Reading doping and relaxation times from the saturated absorption of gated graphene

The problem

A single graphene sheet in an electro-optic stack is doped by a gate so that 2|μ| lies near the photon energy ħω, where μ is the chemical potential measured from the Dirac point. Continuous, linearly polarised light with ħω = 0.8 eV falls on it at T = 300 K. The absorptance A is the absorbed power per area divided by I = ε₀cE₀²/2, where E₀ is the field amplitude in the sheet.

The following readings were made up for this exercise and rounded as data are:

I₀ = 1000 W/cm²: A₀ = 1.37 %
I₁ = 3 × 10⁶ W/cm²: A₁ = 0.91 %
I₂ = 1.2 × 10⁷ W/cm²: A₂ = 0.57 %

Each absorptance has an independent standard error δA of 0.01 percentage points. The intensity scale has a common relative standard error of 5 %. Find |μ| and the product T₁T₂ of the population and coherence relaxation times. The first two readings fix the parameters and the third tests them.

The model

The carriers are Dirac electrons with fourfold spin and valley degeneracy and an assumed band velocity v = 10⁶ m/s. All absorption is taken to be interband. The model keeps the resonant part of the drive, and each wavevector k has reached its steady state.

Step 1: one wavevector

Let the field point along x and let k make the angle θ with it. The coupling is evσₓAₓ, with vector potential amplitude E₀/ω. Between the two band states, σₓ has a matrix element of magnitude |sin θ|. The Rabi frequency is therefore

Ω = Ω_R |sin θ|, Ω_R = evE₀/(ħω).

Write n for the valence occupation minus the conduction occupation, n₀ for its equilibrium value, P for the coherence and Δ = 2vk − ω for the detuning. The Bloch equations are

dP/dt = −(1/T₂ + iΔ)P + iΩn/2
dn/dt = −(n − n₀)/T₁ − 2(Ω Im P).

The upward transition rate is Ω Im P. In the steady state it equals

Ω Im P = (Ω²T₂/2) n₀ / (1 + Δ²T₂² + Ω²T₁T₂).

Step 2: all wavevectors

Take k and n₀ at resonance, which presumes that they barely change across the power-broadened line. Integration over Δ then turns the rate into πΩ²n₀/(2√(1 + Ω²T₁T₂)). Multiplying by ħω, summing over θ with the density of states and dividing by I gives

A = πα D F(s), s = Ω_R²T₁T₂ = I/I_s
I_s = (ε₀c/2)(ħω/(ev))²/(T₁T₂)
F(s) = angular mean of 2 sin²θ/√(1 + s sin²θ) = (4/(πs)) [E(−s) − K(−s)].

Here α is the fine-structure constant, and K(m) and E(m) are the complete elliptic integrals of parameter m. For small s, F ≈ 1 − (3/8)s. For large s, F ≈ 4/(π√s), which is the square-root saturation law.

Doping enters through D, the value of n₀ at resonance. With a = ħω/(2k_BT) and m = |μ|/(k_BT), the Fermi functions give

D = sinh a/(cosh a + cosh m).

Since F falls from 1 to 0, the modulation depth A(0) − A(∞) is παD. Doping reduces this depth. It leaves I_s unchanged if T₁ and T₂ are held fixed.

Step 3: the chemical potential

Treat the weakest reading as A(0). Because 1/√(1 + x) ≥ 1 − x/2, the relative error of doing so is at most (3/8)s. With the I_s found in step 4 this is 2.2 × 10⁻⁴, less than a tenth of δA/A₀.

With πα = 2.29 %, the first reading gives D = A₀/(πα) = 0.598. Inverting the doping factor,

|μ| = k_BT arcosh(sinh a/D − cosh a) = 389.8 meV.

Thus 2|μ| lies below ħω by 20.4 meV, which is less than k_BT. The absorptance gives the magnitude of μ but not its sign, because D is even in μ. The modulation depth is 0.598 of its value at μ = 0.

Step 4: the relaxation times

The ratio A₁/A₀ = F(s₁) no longer contains D. At every θ with sin θ ≠ 0 the integrand of F falls as s rises, so there is one solution:

s₁ = 1.80
I_s = I₁/s₁ = 1.67 × 10⁶ W/cm²
T₁T₂ = (ε₀c/2)(ħω/(ev))²/I_s = 5.09 × 10⁴ fs².

The geometric mean √(T₁T₂) is 226 fs. The readings fix the product, not the two times separately, because T₁ and T₂ enter A through T₁T₂ alone.

Step 5: how errors carry through

Hold T, ħω and v fixed. Differentiating D with respect to |μ| gives, to first order,

δ|μ| = k_BT [sinh a/(D² sinh m)] δA/(πα) = 0.47 meV.

For the saturation intensity, define the logarithmic slope

p(s) = −d ln F/d ln s = ⟨s sin⁴θ (1 + s sin²θ)^(−3/2)⟩/F(s),

where ⟨ ⟩ is the angular mean. From ln F(s₁) = ln A₁ − ln A₀ it follows that

δ ln s₁ = (δ ln A₀ − δ ln A₁)/p(s₁).

Here 1/p(s₁) = 3.71. This factor more than doubles the relative error of A₁/A₀ at any finite intensity, because p is half a weighted mean of s sin²θ/(1 + s sin²θ), which is below one. At weak field the factor grows as (8/3)/s.

Since I_s = I₁/s₁, the intensity error r_I adds in quadrature. The relative error of both I_s and T₁T₂ is

√[r_I² + ((δA/A₀)² + (δA/A₁)²)/p(s₁)²] = 7.0 %.

Hence T₁T₂ = 5.09 × 10⁴ fs² with a standard error of 3600 fs². The errors of the two parameters are correlated through A₀: a higher A₀ lowers |μ| and raises T₁T₂.

Step 6: test with the third reading

The common intensity scale cancels in s₂ = s₁I₂/I₁ = 7.19. The predicted absorptance is A₀F(s₂) = 0.569 %. With q = p(s₂)/p(s₁), its relative error is

δ ln A₂(predicted) = (1 − q) δ ln A₀ + q δ ln A₁.

Together with the error of the third reading itself, the difference has a standard error of 0.014 percentage points. The actual difference is 0.0012 percentage points, within that error, so the third reading is consistent with the fitted model.

Intensity I is varied in the plot of the fitted absorptance A₀F(I/I_s), with ħω = 0.8 eV, T = 300 K, |μ| = 389.8 meV and T₁T₂ = 5.09 × 10⁴ fs² held fixed. The curve is flat at weak field and falls steadily around and beyond I_s. The first two readings lie on it by construction, while the third, which was not used in the fit, also falls on it.

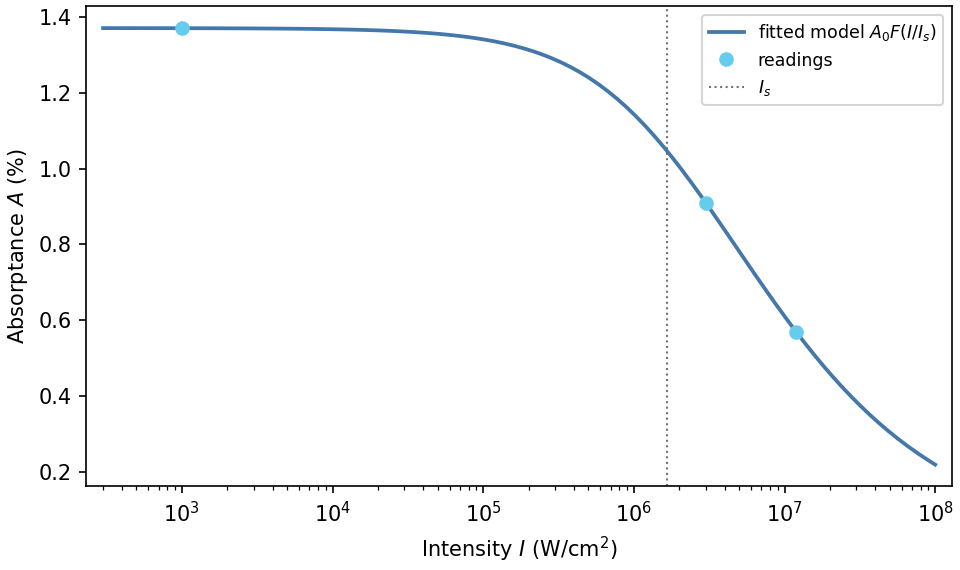

Choosing the intensity for a repeat measurement

For fixed δA, the absorptance part of the error in ln I_s is

(δA/A₀) √(1 + 1/F(s)²)/p(s).

It grows without bound at weak field, where p → 0, and at strong field, where F → 0. A numerical search finds the minimum at s = 3.7, or I = 6.2 × 10⁶ W/cm² for this sheet. A saturated reading there constrains I_s more tightly than one at I₁ with the same δA.

Premises to check

A constant n₀ across the line requires ħ√(1 + s)/(2T₂) ≪ k_BT. At the highest intensity used, this means T₂ much longer than 36 fs, which must be established separately because the fit yields the product T₁T₂. Keeping the resonant part of the drive requires Ω_R ≪ ω. At I₂ the inferred parameters give Ω_R/ω = 0.0098.